# Entropy of donor ionization in lightly doped silicon

We calculated the free-energy change when one electron leaves a phosphorus donor for the conduction band, with half the donors held ionized. Where this change vanishes (Fig. 1, dot), half-ionization is the equilibrium state. The slope there gives the ionization entropy: divide the height at which the dashed tangent meets the left axis by the temperature of the dot. The result is about 0.8 meV/K, or roughly $9.4\,k_B$.

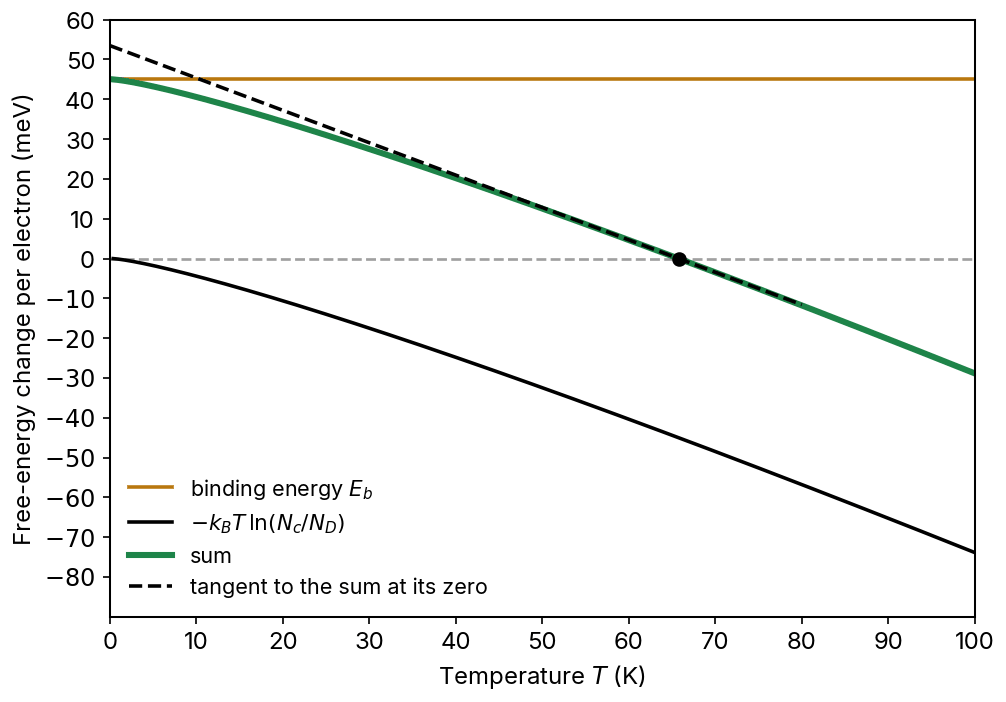

**Figure 1.** Free-energy balance for silicon with $N_D=10^{15}\ \mathrm{cm^{-3}}$ donors and no acceptors. $E_b$ is the binding energy, $N_c$ the effective density of band states and $k_B$ Boltzmann's constant. The model includes only the donor ground state; neglected effects shift the zero by several kelvin.

The tangent's intercept is the energy supplied per ionized electron at the dot. Its height above the orange line is therefore the freed electron's mean kinetic energy, $\tfrac32k_BT$. Dividing the orange line's height by the same temperature gives only about $7.9\,k_B$, the entropy from the number of band states per donor. The remaining $1.5\,k_B$ offsets the kinetic energy exactly, so it does not affect where the green curve crosses zero.